# Remark on resolution and the agreement between orders

The manuscript concludes from panel (b) that a photoionisation spectrum is free of narrow resonances once its images at 5, 10 and 20 nodes agree. This does not follow. The figure tests Gauss quadrature on a prescribed smooth density, $\rho(x)=x^{3/2}$ on $(0,1)$, with no atom and no resonance in it.

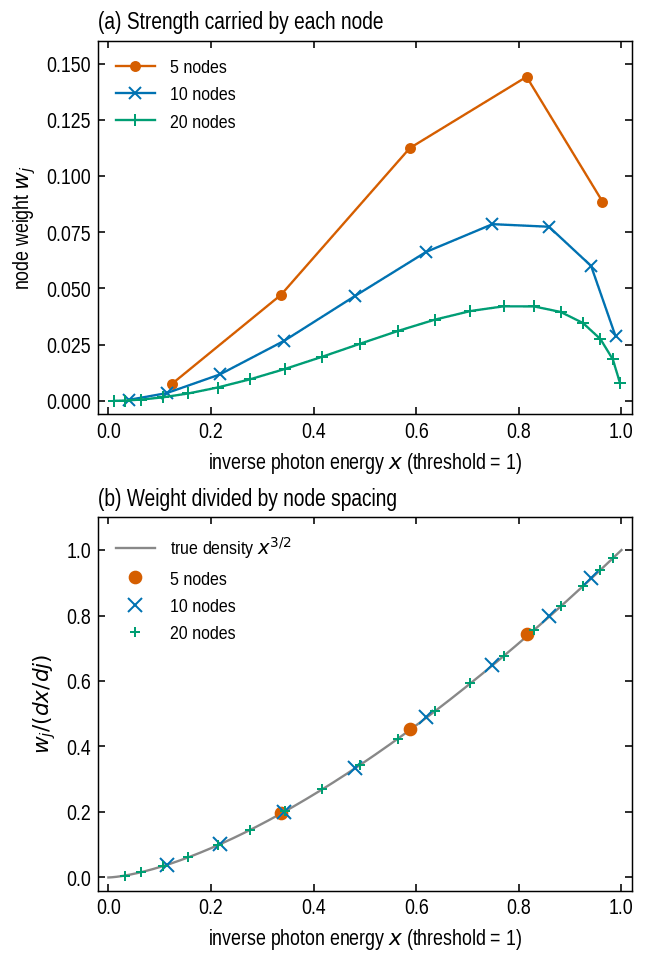

What the figure does support is a scaling law. With $w_j$ the weight of node $j$ and $x_j$ its position,

$$w_j\approx\rho(x_j)\,\frac{dx}{dj}.$$

In panel (a) the curves nearly halve in height at each doubling of the node number, because the same strength is shared among more nodes. Their common hump is not spectral structure: the density rises all the way to $x=1$, while the nodes crowd together there. Dividing by the spacing removes both effects, and the three sets fall on the grey curve.

The same law shows what the agreement can conceal. The two highest teal crosses in (a) are about 0.06 apart, on either side of $x=0.8$. Add to the density a peak at that position, of width 0.001 and strength 0.0004. Its mean height is

$$\frac{0.0004}{0.001}=0.4,$$

which is more than half of the background that the grey curve gives at $x=0.8$. The quadrature, however, does not register height. It adds the strength to the neighbouring weights, so the relative change in the image is of the order of 0.0004 divided by the height of the teal maximum. Read that height and carry out the division: the resulting shift in panel (b) is smaller than the plotted symbols. With fewer nodes the weights are larger and the shift is smaller still. All three orders would appear to agree, and all three would miss the peak.

Two additions are needed.

1. **A test with structure.** Repeat the figure with a peak of known strength added to $x^{3/2}$, and vary its width from well above the local node spacing to well below it. This would establish the resolution that the present figure leaves untested.

2. **An independent continuum calculation for the atom.** It should use the same Hamiltonian and an energy grid fine enough for the narrowest resonance expected. More nodes are not a practical substitute. Since the interior spacing falls roughly as $1/n$ for $n$ nodes, reducing it from 0.06 to 0.001 takes about $20\times60=1200$ nodes. A set of pseudostates cannot supply more nodes than it has members, and the recurrence coefficients would also have to remain stable when the basis is enlarged.

Without these, the claim should be restricted to densities that vary smoothly over the local node spacing.